# Circular contact on a substrate of finite thickness

## Statement

A disc of radius $a$ at uniform potential feeds a substrate of uniform resistivity $\rho$ through an ohmic interface of uniform contact resistivity $\rho_c>0$. The rest of the top surface is insulating. On a half-space grounded at infinity, the resistance $R_\infty$ satisfies

$$\frac{\rho_c}{\pi a^2}+\frac{\rho}{4a}\le R_\infty\le\frac{\rho_c}{\pi a^2}+\frac{8\rho}{3\pi^2a}.$$

The assumption examined is infinite depth. For a laterally infinite substrate of thickness $t$ with its whole back face grounded, the resistance $R_t$ satisfies

$$R_\infty-\Delta\le R_t\le R_\infty-\Delta+\varepsilon,\qquad \Delta=\frac{\rho\ln2}{2\pi t},\qquad \varepsilon=\frac{3\zeta(3)\rho a^2}{32\pi t^3}.$$

The first correction, $-\Delta$, is independent of $\rho_c$ and $a$. It lowers both bounds equally.

## Size for a silicide dot

Take a model silicide dot on n-type silicon, with $a=$ 0.1 mm and $t=$ 0.4 mm. The assumed resistivities are $\rho=$ 1 Ω cm and $\rho_c=$ 0.0010 Ω cm².

| Quantity | Value (Ω) |
|---|---:|
| Half-space lower bound | 28.18 |
| Half-space upper bound | 30.20 |
| $\Delta$ | 2.76 |
| $\varepsilon$ | 0.0560 |
| Finite-thickness lower bound | 25.43 |
| Finite-thickness upper bound | 27.50 |

The correction is 11.0 percent of $\rho/(4a)$ and exceeds the gap between the half-space bounds. The finite-thickness upper bound lies below the half-space lower bound, so in this model the sum $\rho_c/(\pi a^2)+\rho/(4a)$ overestimates $R_t$.

The shift of the half-space bounds by $-\Delta$, with $\varepsilon$ added to the upper one, is plotted against $t$ for fixed $a=$ 0.1 mm, $\rho=$ 1 Ω cm and $\rho_c=$ 0.0010 Ω cm². Both finite-thickness bounds fall as the substrate gets thinner, and the upper one crosses the half-space lower bound at $t=$ 0.54 mm. For thicker substrates the two pairs of bounds overlap.

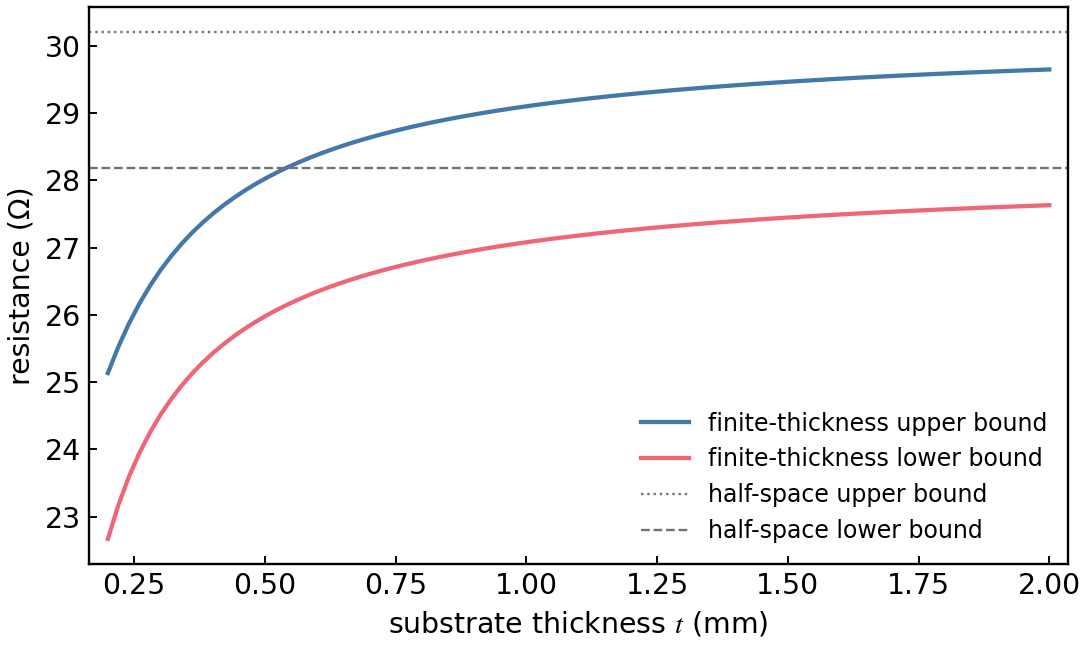

## Proof

**Where depth enters.** Let $j$ be the contact current density divided by the total current, so $\int j\,dA=1$. The resistance is the minimum of

$$\mathcal R[j]=\rho_c\int j^2\,dA+\iint j(\mathbf x)\,G(|\mathbf x-\mathbf y|)\,j(\mathbf y)\,dA\,dA',$$

where $G(r)$ is the surface potential per unit current from a point source. Stationarity makes $\rho_cj+\int Gj\,dA'$ constant over the disc, and this constant is the resistance. The quadratic form is positive, so the stationary point is the minimum.

Infinite depth enters through $G_\infty=\rho/(2\pi r)$. Minimising the two terms separately gives the lower half-space bound: uniform $j$ minimises the first, and $j=1/(2\pi a\sqrt{a^2-s^2})$, with $s$ the distance from the centre, minimises the second. Inserting uniform $j$ in both terms gives the upper bound.

**Finite depth.** For radial wavenumber $k$, the potential vanishing at depth $z=t$ is proportional to $\sinh[k(t-z)]/\cosh(kt)$. Hence

$$G_t(r)=\frac{\rho}{2\pi}\int_0^\infty J_0(kr)\tanh(kt)\,dk.$$

Since $\tanh(kt)=1-2/(e^{2kt}+1)$ and $\int_0^\infty dk/(e^{2kt}+1)=\ln2/(2t)$,

$$G_t=G_\infty-\Delta+\delta(r),\qquad \delta(r)=\frac{\rho}{\pi}\int_0^\infty\frac{1-J_0(kr)}{e^{2kt}+1}\,dk.$$

The inequalities $0\le1-J_0(x)\le x^2/4$ give

$$0\le\delta(r)\le\frac{3\zeta(3)\rho r^2}{64\pi t^3}.$$

**Resistance.** Because $\int j\,dA=1$, the constant $-\Delta$ shifts $\mathcal R$ by $-\Delta$ for every $j$. By the maximum principle, the substrate potential lies between those of ground and disc, so both minimising densities are non-negative.

Inserting the finite-depth minimiser in the half-space functional and using $\delta\ge0$ gives $R_t\ge R_\infty-\Delta$. Inserting the half-space minimiser in the finite-depth functional gives the upper limit: by axial symmetry its mean of $|\mathbf x-\mathbf y|^2$ is $2\langle s^2\rangle\le2a^2$, so $\delta$ contributes at most $\varepsilon$. ∎